# Tuning a one-function Dirac basis

An electron bound to a point nucleus ($a=Z\alpha=0.6$) is described by the Dirac equation, with one function $r^q e^{-\zeta r}$ for each radial component, large $G$ and small $F$. Diagonalizing the 2×2 matrix gives the energy $\varepsilon$ (units $mc^2$, rest energy included) and the small-component norm $P_S$. The exact state obeys $P_S=(1-\varepsilon)/2$.

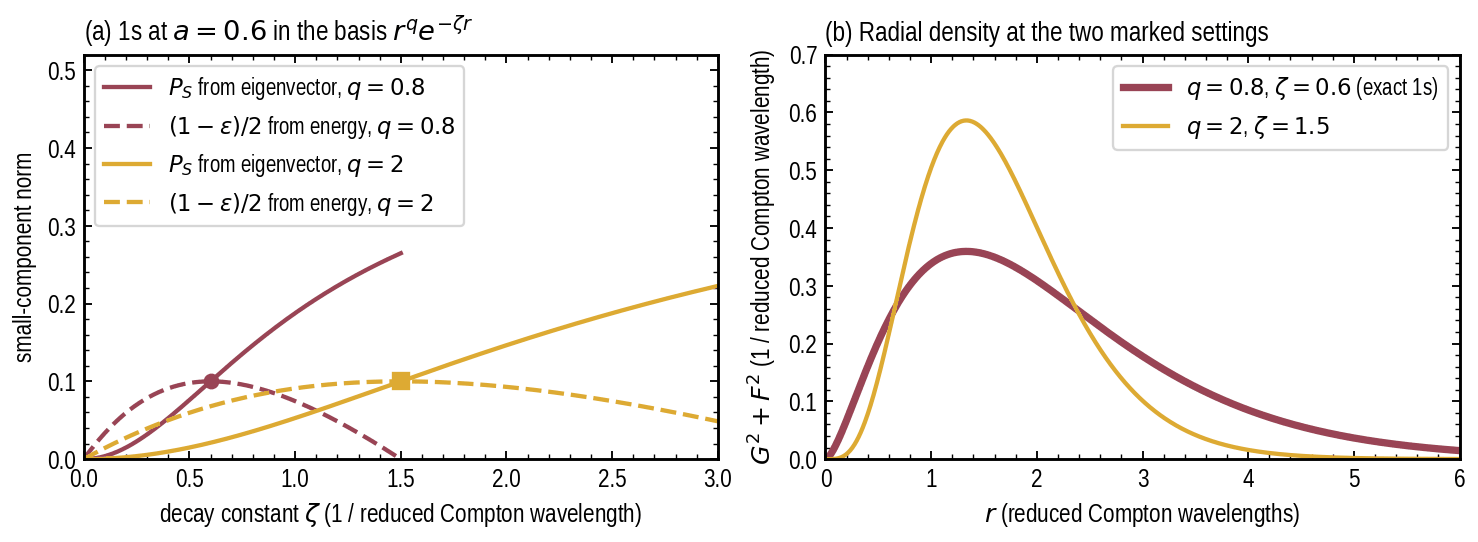

**1. With $q=2$ and $\zeta=1$, which way should $\zeta$ be turned to lower the energy?**

Compare the yellow curves in (a): dashed lies above solid and is still rising. Since it plots $(1-\varepsilon)/2$, raising $\zeta$ lowers $\varepsilon$.

**2. Why do the curves meet exactly where the dashed one peaks?**

Changing $\zeta$ rescales lengths. Kinetic and Coulomb terms scale as $\zeta$, the mass term stays fixed, so
$$\frac{1-\varepsilon}{2}-P_S=\zeta\,\frac{d}{d\zeta}\frac{1-\varepsilon}{2}.$$
The gap therefore measures the slope, and closes where the slope vanishes.

**3. Does a closed gap certify the wavefunction?**

Compare the heights of the two markers, then their densities in (b). Energy and $P_S$ enter only through $\langle1/r\rangle=\zeta/q$, and $0.6/0.8=1.5/2$. That ratio also fixes the peak position, but not the width. The mean radius, $(2q+1)/(2\zeta)$, exposes the error: 1.67 instead of 2.17 reduced Compton wavelengths.